\section*{Resonance of non-Kramers doublets}

A non-Kramers doublet is a pair of degenerate or closely spaced levels of an ion with an even number of electrons. The following premises hold throughout. The zero-field Hamiltonian $H_0$ commutes with the time-reversal operator $\Theta$, which maps the doublet onto itself. The magnetic moment $\boldsymbol\mu$ changes sign under $\Theta$, and a magnetic field adds the energy $-\boldsymbol\mu\cdot\mathbf B$. The doublet is isolated: its splitting, the Zeeman matrix elements and the microwave quantum $h\nu$ are small compared with the distance to other levels, and the Hamiltonian is projected onto the two doublet states. Nuclear spins are left out. Angular momenta are in units of $\hbar$ with Condon--Shortley phases, $\mu_B$ is the Bohr magneton, and the $g$ factor of the electron spin is set to 2.

\subsection*{Problem 1: the moment of the doublet}

For $N$ electrons, $\Theta$ is antiunitary and $\Theta^2=(-1)^N$. Show that for even $N$ the moment of the doublet lies along a single axis. Write the Hamiltonian in terms of an effective spin $1/2$.

\textbf{Solution.} With $\Theta^2=1$, the vectors $\psi+\Theta\psi$ and $i(\psi-\Theta\psi)$ are unchanged by $\Theta$, and $\psi$ is a linear combination of them. Invariant vectors therefore span the doublet. Antiunitarity means $\langle\Theta\chi|\Theta\psi\rangle=\langle\chi|\psi\rangle^*$, so invariant vectors have real scalar products. Gram--Schmidt orthogonalisation then yields an orthonormal invariant pair $|a\rangle$, $|b\rangle$. For an operator with $\Theta O\Theta^{-1}=\pm O$, the same property gives
\begin{equation}
\langle j|O|k\rangle^*=\pm\langle j|O|k\rangle,\qquad j,k\in\{a,b\}.
\end{equation}
Thus $H_0$ is a real symmetric matrix. Each component of $\boldsymbol\mu$ is imaginary and Hermitian, so its diagonal vanishes:
\begin{equation}
H_0=\begin{pmatrix}H_{aa}&H_{ab}\\H_{ab}&H_{bb}\end{pmatrix},\qquad
\boldsymbol\mu=\mathbf m\begin{pmatrix}0&i\\-i&0\end{pmatrix},
\end{equation}
with a real vector $\mathbf m$. All three components are multiples of the same matrix. Assume $\mathbf m\neq0$ and choose the $z$ axis along it. Then $\mu_x=\mu_y=0$ within the doublet: the transverse moment vanishes.

Change to the basis $|\pm\rangle=(|a\rangle\pm i|b\rangle)/\sqrt2$, and let the effective spin operators $s_x,s_y,s_z$ be half the Pauli matrices in this basis. The moment becomes $\mu_z=-g_\parallel\mu_B s_z$, where $g_\parallel=2|\mathbf m|/\mu_B$. With the mean energy $(H_{aa}+H_{bb})/2$ dropped,
\begin{equation}
H=g_\parallel\mu_B B_z s_z+\Delta_x s_x+\Delta_y s_y,
\label{eq:nk-H}
\end{equation}
where $\Delta_x=H_{aa}-H_{bb}$ and $\Delta_y=2H_{ab}$. The labels on $s_x$ and $s_y$ refer to the two-state space and need not correspond to directions in the crystal. A perturbation that is even under time reversal, such as a strain or an electric field, is also a real symmetric matrix. Projected onto the doublet, it can therefore change only $\Delta_x$, $\Delta_y$ and the mean energy.

\subsection*{Problem 2: the resonance condition}

A static field of magnitude $B$ makes an angle $\theta$ with $z$. Find the levels, and the field at which a spectrometer of fixed frequency $\nu$ meets resonance.

\textbf{Solution.} Put $\varepsilon=g_\parallel\mu_B B\cos\theta$ and $\Delta_x+i\Delta_y=\Delta e^{i\varphi}$ with $\Delta\ge0$. Equation~\eqref{eq:nk-H} reads
\begin{equation}
H=\frac12\begin{pmatrix}\varepsilon&\Delta e^{-i\varphi}\\ \Delta e^{i\varphi}&-\varepsilon\end{pmatrix}.
\label{eq:nk-matrix}
\end{equation}
This matrix is traceless, and its square is $(\varepsilon^2+\Delta^2)/4$ times the unit matrix. The levels are therefore $\pm G/2$, with the gap $G=\sqrt{\varepsilon^2+\Delta^2}$, and $\Delta$ is the zero-field splitting. Resonance requires $G=h\nu$:
\begin{equation}
h\nu=\sqrt{(g_\parallel\mu_B B\cos\theta)^2+\Delta^2}.
\label{eq:nk-res}
\end{equation}
For $h\nu>\Delta$ and $\cos\theta\neq0$, the resonance field is
\begin{equation}
B_{\rm res}=\frac{\sqrt{(h\nu)^2-\Delta^2}}{g_\parallel\mu_B|\cos\theta|}.
\label{eq:nk-B}
\end{equation}
For $h\nu<\Delta$ no field brings the doublet into resonance, because the gap cannot fall below $\Delta$. A plot of $(h\nu)^2$ against $(B_{\rm res}\cos\theta)^2$ is a straight line with slope $(g_\parallel\mu_B)^2$ and intercept $\Delta^2$, so readings at two frequencies determine both parameters. A single reading gives the apparent $g$ factor
\begin{equation}
g_{\rm app}=\frac{h\nu}{\mu_B B_{\rm res}}=\frac{g_\parallel|\cos\theta|}{\sqrt{1-(\Delta/h\nu)^2}},
\label{eq:nk-gapp}
\end{equation}
which depends on frequency when $\Delta\neq0$.

\subsection*{Problem 3: polarisation and intensity}

A weak microwave field $\mathbf B_1\cos 2\pi\nu t$ makes an angle $\theta_1$ with $z$. Find the magnetic dipole transition rate. Relate it to the shift of the line under a small change of $\Delta$.

\textbf{Solution.} Define $\beta$ by $\cos\beta=\varepsilon/G$ and $\sin\beta=\Delta/G$. The upper and lower eigenvectors of Eq.~\eqref{eq:nk-matrix} are
\begin{equation}
\begin{aligned}
|u\rangle&=\cos\tfrac{\beta}{2}\,|+\rangle+e^{i\varphi}\sin\tfrac{\beta}{2}\,|-\rangle,\\
|l\rangle&=-\sin\tfrac{\beta}{2}\,|+\rangle+e^{i\varphi}\cos\tfrac{\beta}{2}\,|-\rangle.
\end{aligned}
\end{equation}
Since $\mu_x=\mu_y=0$, the perturbation is $V\cos2\pi\nu t$ with $V=g_\parallel\mu_B B_1\cos\theta_1\,s_z$. The matrix element needed is
\begin{equation}
\langle u|s_z|l\rangle=-\sin\tfrac{\beta}{2}\cos\tfrac{\beta}{2}=-\frac{\Delta}{2G}.
\end{equation}
Define the intensity factor as its square at resonance, scaled to a maximum of one:
\begin{equation}
P=4\,|\langle u|s_z|l\rangle|^2=\left(\frac{\Delta}{h\nu}\right)^2.
\label{eq:nk-P}
\end{equation}
The absorbing part of the cosine has amplitude $V/2$. Fermi's golden rule, which is of lowest order in $B_1$, gives the rate for an ion in the lower level,
\begin{equation}
w=\frac{2\pi}{\hbar}\,\frac{|\langle u|V|l\rangle|^2}{4}\,\delta(G-h\nu)
=\frac{\pi}{8\hbar}\,(g_\parallel\mu_B B_1\cos\theta_1)^2\,P\,\delta(G-h\nu),
\end{equation}
where the delta function is to be averaged over the distribution of gaps in the sample.

A magnetic transition thus needs a component of $\mathbf B_1$ along $z$. With the static field along $z$, a microwave field parallel to it drives the line and a perpendicular one does not. The transition also needs $\Delta\neq0$, since otherwise $s_z$ commutes with $H$.

Now let a strain change $\Delta$ at fixed $g_\parallel$, $\theta$ and $\nu$. The logarithmic derivative of Eq.~\eqref{eq:nk-B} is
\begin{equation}
\frac{\partial\ln B_{\rm res}}{\partial\ln\Delta}=-\frac{\Delta^2}{(h\nu)^2-\Delta^2}=-\frac{P}{1-P}.
\label{eq:nk-strain}
\end{equation}
Ions with a larger splitting resonate at a lower field and with a larger $P$. Lowering the frequency towards $\Delta/h$ raises both the intensity factor and the sensitivity to strain.

\subsection*{Problem 4: a splitting produced by a third state}

A multiplet of integer angular momentum $J$ has the moment $\boldsymbol\mu=-g_J\mu_B\mathbf J$. Two states $|\pm M\rangle$, with $M$ even and positive, lie at energy zero, and the state $|0\rangle$ lies at $W>0$. A term in $H_0$ connects each of $|\pm M\rangle$ to $|0\rangle$ with the same real element $v$, and connects none of these three states to any other. Find $\Delta$ and $g_\parallel$.

\textbf{Solution.} Form the combinations
\begin{equation}
|\mathrm e\rangle=\frac{|M\rangle+|{-M}\rangle}{\sqrt2},\qquad
|\mathrm o\rangle=\frac{|M\rangle-|{-M}\rangle}{\sqrt2}.
\end{equation}
The two couplings cancel for $|\mathrm o\rangle$, which stays at zero energy. They add for $|\mathrm e\rangle$, so the block spanned by $|\mathrm e\rangle$ and $|0\rangle$ is
\begin{equation}
\begin{pmatrix}0&\sqrt2\,v\\ \sqrt2\,v&W\end{pmatrix}.
\end{equation}
Its lower eigenstate $|\mathrm e'\rangle$ forms the doublet with $|\mathrm o\rangle$ and has energy $-\Delta$. The secular equation is $\Delta(\Delta+W)=2v^2$, whence
\begin{equation}
\Delta=\frac{\sqrt{W^2+8v^2}-W}{2}=\frac{2v^2}{W}-\frac{4v^4}{W^3}+\dots
\label{eq:nk-three}
\end{equation}
The series holds for $8v^2<W^2$.

Write $|\mathrm e'\rangle=\kappa|\mathrm e\rangle+\kappa_0|0\rangle$ with $\kappa>0$. The first row of the eigenvalue equation gives $\sqrt2\,v\kappa_0=-\Delta\kappa$. With the secular equation this becomes $\kappa_0^2/\kappa^2=\Delta/(W+\Delta)$, and normalisation fixes $\kappa$.

Because $\Theta|M\rangle=(-1)^{J-M}|{-M}\rangle$ and $M$ is even, $|\mathrm e'\rangle$ and $|\mathrm o\rangle$ are, up to phase factors, an invariant pair as in Problem 1. The operators $J_x$ and $J_y$ change the projection by one and have no elements between these states. From $J_z|\mathrm e\rangle=M|\mathrm o\rangle$ and $J_z|0\rangle=0$ it follows that $|\mathbf m|=g_J\mu_B M\kappa$, so
\begin{equation}
g_\parallel=2g_JM\kappa,\qquad \kappa=\sqrt{\frac{W+\Delta}{W+2\Delta}}.
\label{eq:nk-g}
\end{equation}

\subsection*{Problem 5: an $S=2$ impurity in a semiconductor}

A model transition-metal impurity has spin $S=2$, an isotropic $g$ factor of 2 and
\begin{equation}
H_0=DS_z^2+E(S_x^2-S_y^2),\qquad D<0,\quad |E|\le|D|/3.
\end{equation}
Find the splitting of the $M=\pm2$ doublet. For the assumed values $D/h=-300$ GHz and $E/h=25$ GHz, locate the line at 9.5 GHz with the field along $z$.

\textbf{Solution.} The rhombic term equals $\tfrac12E(S_+^2+S_-^2)$ and changes $M$ by two. The ladder rule
\begin{equation}
J_+|M\rangle=\sqrt{J(J+1)-M(M+1)}\;|M+1\rangle,
\label{eq:nk-ladder}
\end{equation}
applied to the spin, gives $\langle2|S_+^2|0\rangle=2\sqrt6$. The states $|\pm2\rangle$ and $|0\rangle$ thus form the system of Problem 4 with $v=\sqrt6\,E$ and $W=4|D|$. The states $|\pm1\rangle$ mix with each other and lie $3|D|\pm3E$ above $|\mathrm o\rangle$. Equations~\eqref{eq:nk-three} and \eqref{eq:nk-g} give
\begin{equation}
\Delta=2\left(\sqrt{D^2+3E^2}-|D|\right)\simeq\frac{3E^2}{|D|},\qquad g_\parallel=8\kappa,
\end{equation}
where the second form of $\Delta$ is the leading order in $E/D$.

For the model, the closed form gives $\Delta/h=6.22$ GHz and the leading order gives 6.25 GHz. With $g_\parallel=7.98$, Eq.~\eqref{eq:nk-B} places the line at 64.3 mT, and its intensity factor is $P=0.428$. As a check on the projection, diagonalising the full five-state Hamiltonian at this field gives a gap of 9.49996 GHz.

\subsection*{Problem 6: the ground doublet of Tb$^{3+}$}

Model a Tb$^{3+}$ ion diluted in a host such as yttrium ethylsulphate as follows. The configuration is $4f^8$, in Russell--Saunders coupling and restricted to the ground multiplet given by Hund's rules. The crystal field is assumed to have a sixfold axis and the form
\begin{equation}
H_0=-\frac{W}{36}\,J_z^2+\frac{v}{\sqrt{12!}}\left(J_+^6+J_-^6\right),
\end{equation}
with the assumed values $W/h=3000$ GHz and $v/h=150$ GHz. The results belong to this model and are not data for the crystal. Find $g_\parallel$ and $\Delta$.

\textbf{Solution.} Seven electrons with parallel spins fill the seven $f$ orbitals and contribute no orbital momentum. The eighth has opposite spin and orbital projection 3. Hence $S=3$ and $L=3$, and since the shell is more than half full, $J=L+S=6$. The Land\'e formula gives
\begin{equation}
g_J=1+\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)}=\frac32.
\end{equation}
The axial term puts $|\pm6\rangle$ lowest, with $|0\rangle$ higher by $W$. Six applications of Eq.~\eqref{eq:nk-ladder} give $\langle6|J_+^6|0\rangle=\sqrt{12!}$, so the sixfold term connects $|\pm6\rangle$ to $|0\rangle$ with the element $v$. It changes $M$ by six and therefore connects these three states to no others. Problem 4 applies with $M=6$:
\begin{equation}
g_\parallel=18\kappa=17.96,\qquad \Delta/h=14.93\ \text{GHz}.
\end{equation}
The admixture of $|0\rangle$ that splits the doublet also lowers $g_\parallel$ below 18. Diagonalising $H_0$ in all thirteen states puts the next level 878 GHz above the upper doublet level.

\subsection*{Problem 7: the spectrum of the Tb$^{3+}$ model}

Spectrometers are available at 9.5, 24, 35 and 94 GHz. For the ion of Problem 6, find the resonance fields at $\theta=0$ and $\theta=\pi/3$, the apparent $g$ factor at $\theta=0$ and the intensity factor. At 35 GHz, check the result against the full multiplet, and find the shift at $\theta=0$ when a strain raises $\Delta$ by 1 percent at fixed $g_\parallel$.

\textbf{Solution.} The frequency 9.5 GHz lies below $\Delta/h$, so the doublet gives no resonance there. For the other three, Eqs.~\eqref{eq:nk-B}, \eqref{eq:nk-gapp} and \eqref{eq:nk-P} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\nu$ (GHz) & $B_{\rm res}(0)$ (mT) & $B_{\rm res}(\pi/3)$ (mT) & $g_{\rm app}(0)$ & $P$\\
\hline
24 & 74.8 & 150 & 22.9 & 0.387\\
35 & 126 & 252 & 19.9 & 0.182\\
94 & 369 & 739 & 18.2 & 0.0252\\
\hline
\end{tabular}
\end{center}

Tilting the static field to $\pi/3$ doubles the resonance field and leaves $P$ unchanged. Raising the frequency brings $g_{\rm app}$ towards $g_\parallel$, while $P$ falls as $\nu^{-2}$, by a factor of 15.3 between the first and last rows.

The gap $G/h$ of the model doublet, with $g_\parallel=17.96$ and $\Delta/h=14.93$ GHz, is plotted against the static field for both angles, together with the straight line that $\Delta=0$ would give at $\theta=0$. Both curves start at $\Delta/h$ and therefore never meet the horizontal line at 9.5 GHz. Their crossings with the lines at 24 and 35 GHz are the tabulated resonance fields; at $\theta=0$ these lie below the fields at which the straight line crosses, which is why $g_{\rm app}$ exceeds $g_\parallel$.

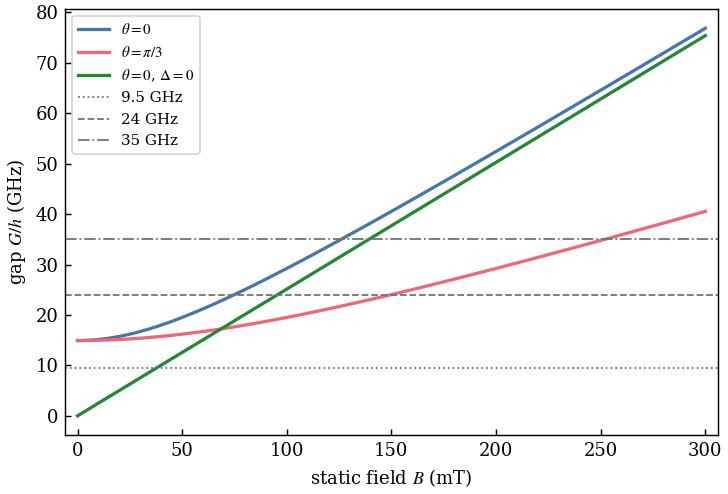

For the check, add $g_J\mu_B\mathbf B\cdot\mathbf J$ to $H_0$, with the tabulated field for 35 GHz at $\theta=\pi/3$ in the $xz$ plane, and diagonalise in all thirteen states. The two lowest levels are 35.000 GHz apart, in agreement with Eq.~\eqref{eq:nk-res}. Their intensity factor, $(2g_J/g_\parallel)^2|\langle u|J_z|l\rangle|^2$, is 0.182, in agreement with Eq.~\eqref{eq:nk-P}.

At 35 GHz, with both the static and the microwave field along the sixfold axis, the model ion thus absorbs at 126 mT with $P=0.182$. By Eq.~\eqref{eq:nk-strain}, the strain lowers this field by 0.28 mT to first order.